Dear colleague,

Two capacitance readings from a pair of test structures fix both hidden lengths of a gate corner: the height $a$ of the gate wall's lower edge above the source plane, and the setback $c$ of the source plane from the gate wall. The readings below are made up for this exercise and rounded as data are. I set out the problem first, then the inversion and its error budget.

## The problem

Take the quadrant $x>0$, $y>0$, filled with air of assumed relative permittivity 1, so that $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform. The gate wall is an equipotential on $x=0$ from $y=a$ to $y=b$. The source plane is an equipotential on $y=0$ from $x=c$ to $x=d$. No flux crosses the bare parts of the two axes, there is no space charge, and nothing varies along the device width. $C$ denotes the charge per width on the gate face towards the quadrant, divided by the gate–source voltage.

Both structures share the same $a$ and $c$. Their outer dimensions are interchanged, with $S=$ 20 nm and $L=$ 60 nm taken as known:

| Structure | $b$ | $d$ | Reading $C$ (pF/m) |
|---|---|---|---|
| 1 | $S$ | $L$ | 11.10 |
| 2 | $L$ | $S$ | 10.82 |

Each reading has a standard uncertainty $u=$ 0.02 pF/m, rounding included, and the two errors are independent. Find $a$ and $c$, given that both lie between 0 and $S$, and find their uncertainties.

## From the corner to a parallel-plate capacitor

With $z=x+iy$, the map $w=z^2$ opens the quadrant into the upper half-plane. The gate becomes the interval $[-b^2,-a^2]$ of the real axis and the source becomes $[c^2,d^2]$. A conformal map preserves Laplace's equation, the no-flux condition and the total flux, hence also $C$.

Next apply

$$\zeta=\frac{(w+a^2)(b^2+c^2)}{(w+b^2)(a^2+c^2)} .$$

Its coefficients are real and its derivative on the real axis is positive because $b>a$, so it maps the upper half-plane onto itself. The points $-a^2,\;c^2,\;d^2,\;-b^2$ go to $0,\;1,\;1/k^2,\;\infty$, where

$$k^2=\frac{(a^2+c^2)(b^2+d^2)}{(b^2+c^2)(a^2+d^2)},\qquad k'^2=1-k^2=\frac{(b^2-a^2)(d^2-c^2)}{(b^2+c^2)(a^2+d^2)} .$$

The Schwarz–Christoffel integral

$$F(\zeta)=\int_0^\zeta\frac{ds}{\sqrt{s(1-s)(1-k^2s)}}$$

turns the half-plane into a rectangle whose corners are the images of these four points. Gate and source are opposite sides, and the bare boundaries are the other two. I use the modulus convention

$$K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}} .$$

The distance between the electrodes is the integral from 0 to 1. The substitution $s=\sin^2\theta$ gives twice $K(k)$. The length of each electrode is the integral of the absolute value from 1 to $1/k^2$. The substitution $s=1/(1-k'^2\sin^2\theta)$ gives twice $K(k')$. In the rectangle the potential is linear between the electrodes, so

$$C=\varepsilon\,\frac{K(k')}{K(k)} .$$

## From the readings to two moduli

Write $\rho_i=C_i/\varepsilon$ for structure $i$. As $k$ rises from 0 to 1, $K(k)$ rises and $K(k')$ falls, and their ratio $K(k')/K(k)$ runs from infinity to zero. Each reading therefore fixes one modulus. Jacobi's theta-function representation gives it explicitly:

$$k_i^2=16\,Q_i\left[\frac{\sum_{n\ge0}Q_i^{\,n(n+1)}}{1+2\sum_{n\ge1}Q_i^{\,n^2}}\right]^4,\qquad Q_i=e^{-\pi\rho_i}.$$

The readings yield $\rho_1=$ 1.2536 and $\rho_2=$ 1.2220, hence $k_1^2=$ 0.2679 and $k_2^2=$ 0.2914.

## From two moduli to two lengths

Measure squared lengths in units of $S^2$:

$$\alpha=\frac{a^2}{S^2},\qquad \gamma=\frac{c^2}{S^2},\qquad \lambda=\frac{L^2}{S^2},\qquad \sigma=\alpha+\gamma .$$

With $q_i=1/k_i^2$, the modulus formula for the two structures reads

$$q_1=\frac{(1+\gamma)(\lambda+\alpha)}{\sigma(1+\lambda)},\qquad
q_2=\frac{(1+\alpha)(\lambda+\gamma)}{\sigma(1+\lambda)} .$$

In the difference the products $\alpha\gamma$ cancel, which leaves

$$r\equiv\frac{\alpha-\gamma}{\alpha+\gamma}=\frac{\lambda+1}{\lambda-1}\,(q_2-q_1).$$

A larger reading in structure 1 means a smaller $k_1$, a larger $q_1$ and a negative $r$. Your data thus give $a<c$ before any further algebra.

The sum of the two equations, with $4\alpha\gamma=(1-r^2)\sigma^2$, is a quadratic for $\sigma$:

$$\tfrac12(1-r^2)\sigma^2-M\sigma+2\lambda=0,\qquad M=(\lambda+1)(q_1+q_2-1).$$

The product of its roots is $4\lambda/(1-r^2)$. The conditions $a,c<S<L$ require $\alpha\gamma<1<\lambda$, so $\sigma^2=4\alpha\gamma/(1-r^2)$ lies below this product. The admissible root is therefore the smaller one:

$$\sigma=\frac{4\lambda}{M+\sqrt{M^2-4\lambda(1-r^2)}},\qquad
a=S\sqrt{\frac{(1+r)\sigma}{2}},\qquad c=S\sqrt{\frac{(1-r)\sigma}{2}} .$$

Here $\lambda=$ 9.00, $r=$ −0.376 and $\sigma=$ 0.2926. The inferred lengths are

$$a=6.04\ \text{nm},\qquad c=8.97\ \text{nm}.$$

Both lie below $S$, as required. To check them without the modulus formula, use the ratio of side lengths written directly in the $w$-plane:

$$\frac{C}{\varepsilon}=\frac{\displaystyle\int_{c^2}^{d^2}|P(t)|^{-1/2}dt}{\displaystyle\int_{-a^2}^{c^2}|P(t)|^{-1/2}dt},\qquad P(t)=(t+b^2)(t+a^2)(t-c^2)(t-d^2).$$

The map from $w$ to $\zeta$ multiplies both integrals by the same constant, so their ratio is unchanged. Evaluated with the unrounded $a$ and $c$, it returns both readings.

The step from two moduli to two lengths amounts to intersecting two curves, each made of the pairs $(a,c)$ that reproduce one reading, here with $S=$ 20 nm, $L=$ 60 nm and $\varepsilon_r=$ 1 held fixed. Along either curve a larger height goes with a smaller setback, so one reading alone leaves both lengths open. The curves fall at different rates and cross at $a=$ 6.04 nm, $c=$ 8.97 nm.

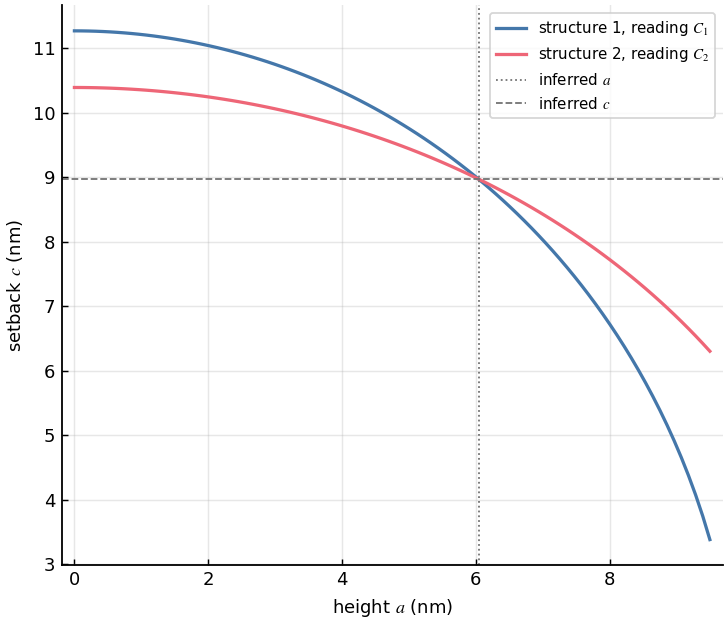

## How errors in the readings carry through

**From capacitance to $q$.** Put $m=k^2$, and let $K,E$ be the complete integrals of the first and second kind at $k$, and $K',E'$ those at $k'$. The derivatives are

$$\frac{dK}{dm}=\frac{E-(1-m)K}{2(1-m)m},\qquad \frac{dK'}{dm}=-\frac{E'-mK'}{2(1-m)m} .$$

With Legendre's relation $KE'+K'E-KK'=\pi/2$ they combine to

$$\frac{d}{dm}\frac{K'}{K}=-\frac{\pi}{4(1-m)mK^2}.$$

Since $dq=-dm/m^2$,

$$dq_i=g_i\,\frac{dC_i}{\varepsilon},\qquad g_i=\frac{4(1-k_i^2)K(k_i)^2}{\pi k_i^2}.$$

**From $q$ to the lengths.** Differentiating $q_1$ and $q_2$ gives

$$\begin{pmatrix}dq_1\\dq_2\end{pmatrix}=-\frac{1}{(1+\lambda)\sigma^2}
\begin{pmatrix}(1+\gamma)(\lambda-\gamma)&(\lambda+\alpha)(1-\alpha)\\(\lambda+\gamma)(1-\gamma)&(1+\alpha)(\lambda-\alpha)\end{pmatrix}
\begin{pmatrix}d\alpha\\d\gamma\end{pmatrix}.$$

The determinant of the displayed matrix, without its prefactor, is $2(\lambda-1)\sigma(\lambda-\alpha\gamma)$. It is positive, so the inverse exists:

$$d\alpha=-H\left[(1+\alpha)(\lambda-\alpha)\,dq_1-(\lambda+\alpha)(1-\alpha)\,dq_2\right],$$

$$d\gamma=-H\left[(1+\gamma)(\lambda-\gamma)\,dq_2-(\lambda+\gamma)(1-\gamma)\,dq_1\right],$$

$$H=\frac{(\lambda+1)\sigma}{2(\lambda-1)(\lambda-\alpha\gamma)} .$$

Finally $da=S^2d\alpha/(2a)$ and $dc=S^2d\gamma/(2c)$. The factor $\lambda-1$ in the denominator shows why the outer dimensions must differ. For $L=S$ the two structures coincide and the second reading adds no equation.

The table gives the effect of raising one reading by $u$, first from these linear formulas and then from a repeat of the full inversion. All shifts are in nm.

| Raised reading | $\Delta a$, linear | $\Delta a$, full | $\Delta c$, linear | $\Delta c$, full |
|---|---|---|---|---|
| $C_1$ | -0.148 | -0.150 | 0.075 | 0.075 |
| $C_2$ | 0.114 | 0.113 | -0.098 | -0.099 |

Each linear shift agrees with the full one to better than 5 %. For independent errors the linear shifts add in squares:

$$u_a=u\sqrt{\left(\frac{\partial a}{\partial C_1}\right)^2+\left(\frac{\partial a}{\partial C_2}\right)^2},$$

and likewise for $c$. The result is

$$a=(6.04\pm 0.19)\ \text{nm},\qquad c=(8.97\pm 0.12)\ \text{nm}.$$

**The two errors are linked.** An error in either reading moves $a$ and $c$ in opposite directions, because every bracketed coefficient above is positive for $0<\alpha,\gamma<1<\lambda$. Their correlation coefficient is −0.966. The straight-line distance between the facing electrode edges, $e=\sqrt{a^2+c^2}=S\sqrt\sigma$, benefits from this. Adding $d\alpha$ and $d\gamma$ gives

$$de=-\frac{S^2H\sigma}{2e}\left[(\lambda-1-\alpha+\gamma)\,dq_1+(\lambda-1+\alpha-\gamma)\,dq_2\right].$$

Hence $e=$ 10.82 nm with a standard uncertainty of 0.027 nm, smaller than that of $a$ or of $c$. Your readings fix the edge-to-edge distance more tightly than they fix how it divides into height and setback.

**A shared gain error.** Suppose both readings are too high by the same fraction $\eta$. Then $dC_i=\eta C_i$, and the shifts add with their signs:

$$\Delta a=\eta\left(C_1\frac{\partial a}{\partial C_1}+C_2\frac{\partial a}{\partial C_2}\right),$$

and likewise for $c$. For an assumed $\eta=$ 0.5 %, the inferred $a$ changes by -0.103 nm and the inferred $c$ by -0.056 nm. The inversion uses the readings through $C_i/\varepsilon$ alone. To first order, a permittivity set too high by the fraction $\eta$ therefore shifts both lengths by the same amounts with the opposite sign.